Problem 1. What the steady laser looks like

A four-level laser runs in one cavity mode. Let N be the number of excited carriers or atoms in the upper laser level and S the number of photons in the mode. The lower laser level empties at once, so N is also the inversion. The pump feeds the upper level at a constant rate P, the upper level decays with lifetime τ, and photons leave the cavity with lifetime τ_c. Stimulated emission proceeds at the rate GNS with constant G. Spontaneous emission into the mode is left out. The laser is of class B, which here means that the polarisation follows N and S without delay, while N and S each keep their own equation:

dN/dt = P − N/τ − GNS
dS/dt = GNS − S/τ_c

Find the steady state with light in the cavity, and express it by the pump ratio r = P/P_th, where P_th is the threshold pump rate.

Solution

STUDENT: I'd start with the carriers. More pump, more carriers, so N should grow with r.

LECTURER: Try the photon equation first. Write it as dS/dt = S(GN − 1/τ_c) and set it to zero with S ≠ 0.

STUDENT: Then GN = 1/τ_c. So N = 1/(Gτ_c), and P has dropped out.

LECTURER: Call that value N_th. In the lasing steady state N is pinned there. The carrier equation then tells you where the extra pumping goes.

STUDENT: GN_th is 1/τ_c, so P − N_th/τ = S₀/τ_c, and S₀ = τ_c(P − N_th/τ). That is positive if P exceeds N_th/τ, so P_th = N_th/τ. With P = rP_th I get

N₀ = N_th = 1/(Gτ_c),  S₀ = τ_c N_th (r − 1)/τ = (r − 1)/(Gτ).

But S = 0 also solves the photon equation. Why can't the laser sit there, with N = Pτ = rN_th?

LECTURER: Put a few photons in. Their growth rate is G·rN_th − 1/τ_c = (r − 1)/τ_c, which is positive for r > 1. The dark state is unstable above threshold. From here on, r > 1.

Problem 2. A small disturbance

Write N = N_th + n and S = S₀ + s. Find the linear equations for n and s, and say what has to be small.

Solution

LECTURER: Expand the product that both equations share.

STUDENT: GNS = GN_th S₀ + GN_th s + GS₀ n + Gns. The first term cancels against the steady state. I drop the last one because n and s are both small.

LECTURER: Compare it with a term you keep.

STUDENT: Gns over GS₀n is s/S₀. So |s| ≪ S₀ is enough?

LECTURER: At each instant, yes, since GS₀n stands in both equations. The starting disturbance, in n as well as in s, must be small enough that s stays small afterwards. Now use GN_th = 1/τ_c and GS₀ = (r − 1)/τ.

STUDENT: The carriers give dn/dt = −n/τ − (r − 1)n/τ − s/τ_c, so

dn/dt = −(r/τ) n − s/τ_c.

The photons give

ds/dt = ((r − 1)/τ) n.

That second line looks wrong. Photons leak out with lifetime τ_c, so there should be a −s/τ_c.

LECTURER: There is one, and there is also a +GN_th s from stimulated emission. What is their sum?

STUDENT: Zero, because gain equals loss at N_th. So surplus photons have no decay of their own. They have to pull the carriers down first.

LECTURER: And the carriers below N_th then make ds/dt negative. Each variable drives the other, with opposite signs. That is the structure of an oscillator.

Problem 3. The frequency and the damping

Reduce the two equations to one for s, and solve it for the start s(0) = s₀, n(0) = 0. Assume that the solution oscillates; Problem 4 finds out when it does.

Solution

STUDENT: I differentiate the photon equation and insert the carrier equation:

d²s/dt² = ((r − 1)/τ)·(−(r/τ) n − s/τ_c).

Then I replace ((r − 1)/τ) n by ds/dt:

d²s/dt² + (r/τ) ds/dt + ((r − 1)/(ττ_c)) s = 0.

A trial solution exp(λt) needs

λ² + (r/τ)λ + (r − 1)/(ττ_c) = 0.

LECTURER: Name the roots λ = −Γ ± iω.

STUDENT: The quadratic formula gives

Γ = r/(2τ),  ω² = (r − 1)/(ττ_c) − Γ².

I don't trust the 2 in Γ. The carrier equation damps n at the rate r/τ, not at half of it.

LECTURER: The two roots add up to −r/τ. They are complex conjugates, so they share the same real part, and each gets half. In the language of Problem 2, the carriers are damped at r/τ, the photons at zero, and the joint oscillation at the mean of the two.

STUDENT: Fine. Then s = s₀ exp(−Γt) cos(ωt).

LECTURER: What is its slope at t = 0?

STUDENT: −Γs₀. But the photon equation says ds/dt is proportional to n, and n(0) = 0. So the slope has to vanish, and I need a sine as well:

s(t) = s₀ exp(−Γt) [cos(ωt) + (Γ/ω) sin(ωt)].

LECTURER: Good. A different start changes the mixture of sine and cosine, that is, the amplitude and phase, and leaves Γ and ω alone. Now get the carriers from n = (τ/(r − 1)) ds/dt.

STUDENT: The cosines cancel in the derivative, and Γ² + ω² = (r − 1)/(ττ_c), so

ds/dt = −s₀ ((r − 1)/(ττ_cω)) exp(−Γt) sin(ωt)
n(t) = −(s₀/(τ_cω)) exp(−Γt) sin(ωt).

The minus sign fits: surplus photons eat carriers first.

LECTURER: The slope of s also shows where its extrema lie.

STUDENT: Where sin(ωt) = 0. The maxima for s₀ > 0 are a full period 2π/ω apart, and each is smaller than the one before by the factor exp(−2πΓ/ω).

Problem 4. When does it ring?

Find the condition for oscillation, and the range of r in which it holds.

Solution

STUDENT: ω has to be real and nonzero, so ω² > 0:

(r − 1)/(ττ_c) > r²/(4τ²), or 4(r − 1)τ > r²τ_c.

And if that fails, the laser runs away?

LECTURER: Look at the roots λ when they are real. Their sum is −r/τ and their product is (r − 1)/(ττ_c).

STUDENT: Negative sum, positive product, so both are negative. The disturbance dies without ringing. At equality the root is double and the solution is (A + Bt) exp(−Γt), which decays too.

LECTURER: Now the range of r.

STUDENT: The boundary is r²τ_c − 4τr + 4τ = 0, with roots

r± = (2τ/τ_c) [1 ± √(1 − τ_c/τ)].

Those are real and distinct if τ > τ_c. What if the photons live longer than the carriers?

LECTURER: Take τ ≤ τ_c. Then 4(r − 1)τ ≤ 4(r − 1)τ_c, and r²τ_c − 4(r − 1)τ_c = (r − 2)²τ_c ≥ 0.

STUDENT: So the condition fails at every r. Ringing needs τ > τ_c, and then r₋ < r < r₊. Is r₋ above threshold at all?

LECTURER: Insert r = 1 and r = 2 into the boundary polynomial.

STUDENT: τ_c, which is positive, and 4(τ_c − τ), which is negative. So r₋ lies between 1 and 2, and r₊ lies above 2. Just above threshold there is a strip without ringing. Inside the window, though, harder pumping makes it ring faster.

LECTURER: Check that by differentiating ω² with respect to r.

STUDENT: 1/(ττ_c) − r/(2τ²). It vanishes at r = 2τ/τ_c and is negative beyond. So ω rises up to that pump ratio and then falls back to zero at r₊. I take back "faster".

Problem 5. From four levels to a diode

In a diode the carriers must first reach a transparency number N_tr before the mode sees gain. Model the stimulated rate as G(N − N_tr)S, with τ, τ_c and G constant, and let a fixed fraction of the current feed the active layer, so that P is proportional to the current. Let j be the current divided by the threshold current. Which r belongs in the formulas?

Solution

STUDENT: I'd say none. A diode is no four-level system, since below transparency it absorbs. The whole derivation has to be redone.

LECTURER: Write the equations and measure the carriers from transparency, M = N − N_tr.

STUDENT:

dM/dt = (P − N_tr/τ) − M/τ − GMS
dS/dt = GMS − S/τ_c

Oh. Those are the old equations, with M for N and P − N_tr/τ for P.

LECTURER: So the old results hold with the old r, built from the new quantities.

STUDENT: Threshold is at M_th = 1/(Gτ_c) = N_th − N_tr, and the effective pump rate there is M_th/τ. So r = (Pτ − N_tr)/(N_th − N_tr). The threshold current corresponds to P = N_th/τ, which makes Pτ = jN_th, and

r = (jN_th − N_tr)/(N_th − N_tr) = 1 + X(j − 1),  X = N_th/(N_th − N_tr).

So r isn't the current ratio.

LECTURER: It equals j if N_tr = 0. For N_tr > 0 and j > 1 it is larger, because X > 1: part of the threshold current merely holds the carriers at transparency.

Problem 6. An InGaAsP DFB diode

A single-mode InGaAsP distributed-feedback diode has the carrier lifetime τ = 2 ns and the photon lifetime τ_c = 2 ps. Describe it by the model of Problem 5, with an assumed current ratio j = 2, an assumed transparency density of 10¹⁸ cm⁻³ and an assumed threshold density of 2 × 10¹⁸ cm⁻³. Does a small disturbance ring, at what frequency, and for how long?

Solution

STUDENT: The formulas want carrier numbers, and these are densities.

LECTURER: Both refer to the same active volume, which cancels in X.

STUDENT: Then X = 2.0 and r = 3.0. Ringing first: 4(r − 1)τ = 16.0 ns, against r²τ_c = 0.0180 ns. The left side is larger, so it rings.

LECTURER: How wide is the window?

STUDENT: r₋ exceeds 1 by 2.50 × 10⁻⁴, and r₊ = 3999. In terms of current, the strip without ringing ends at j − 1 = 1.25 × 10⁻⁴.

LECTURER: Now the rates.

STUDENT: Γ = r/(2τ) = 0.750 ns⁻¹, so the envelope falls to 1/e in 1/Γ = 1.33 ns. The angular frequency is ω = 22.3 rad/ns, which means ω/(2π) = 3.56 GHz and a period of 281 ps.

That period bothers me. The carriers live 2 ns. How can they swing back and forth in less time than that?

LECTURER: Which quantity sets Γ² + ω²?

STUDENT: (r − 1)/(ττ_c). The product of both lifetimes, so the short photon lifetime counts as much as the long carrier lifetime. And the period here does lie between the two.

LECTURER: How much would you have lost by inserting the current ratio for r?

STUDENT: With r = 2 the formula gives 2.52 GHz. Too low for this model, because it ignores transparency.

LECTURER: How does the ringing frequency depend on the current, and is the shortcut r = j too low at other currents as well?

STUDENT: I plot ω/(2π) against j for both choices of r, with τ = 2 ns, τ_c = 2 ps and X = 2.0 held fixed. Both curves rise steeply just above threshold and then more slowly, and the one with r = j stays below the other over the whole range shown.

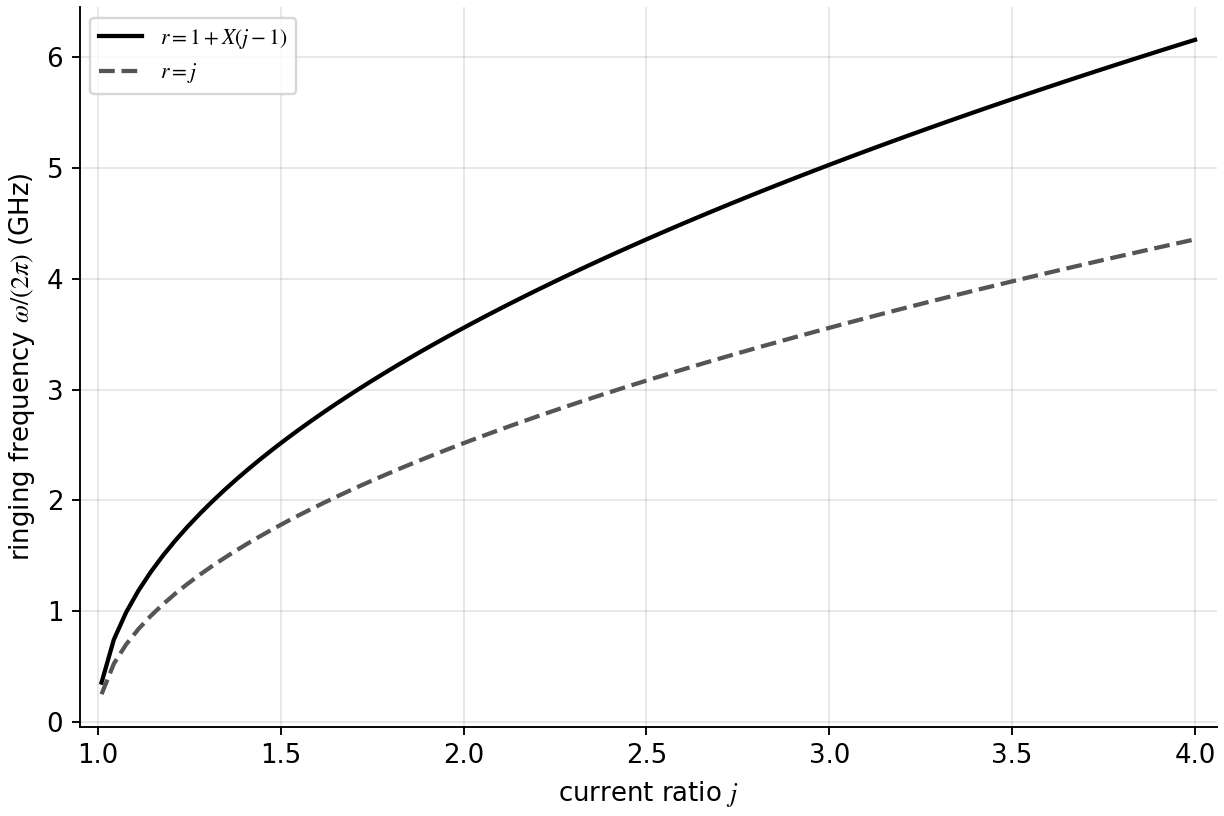

LECTURER: And how quickly do the peaks shrink?

STUDENT: By the factor exp(−2πΓ/ω) = 0.810 from one maximum of s to the next. So a small surplus of photons, released with the carriers at their steady value, follows

s(t) = s₀ exp(−Γt) [cos(ωt) + 0.0336 sin(ωt)]

with Γ = 0.750 ns⁻¹ and ω = 22.3 rad/ns.

LECTURER: Which of those numbers would change if the assumed densities changed?

STUDENT: All of them, through X and r. The lifetimes alone fix the window r₋ < r < r₊; where the diode sits inside it depends on the current and on transparency.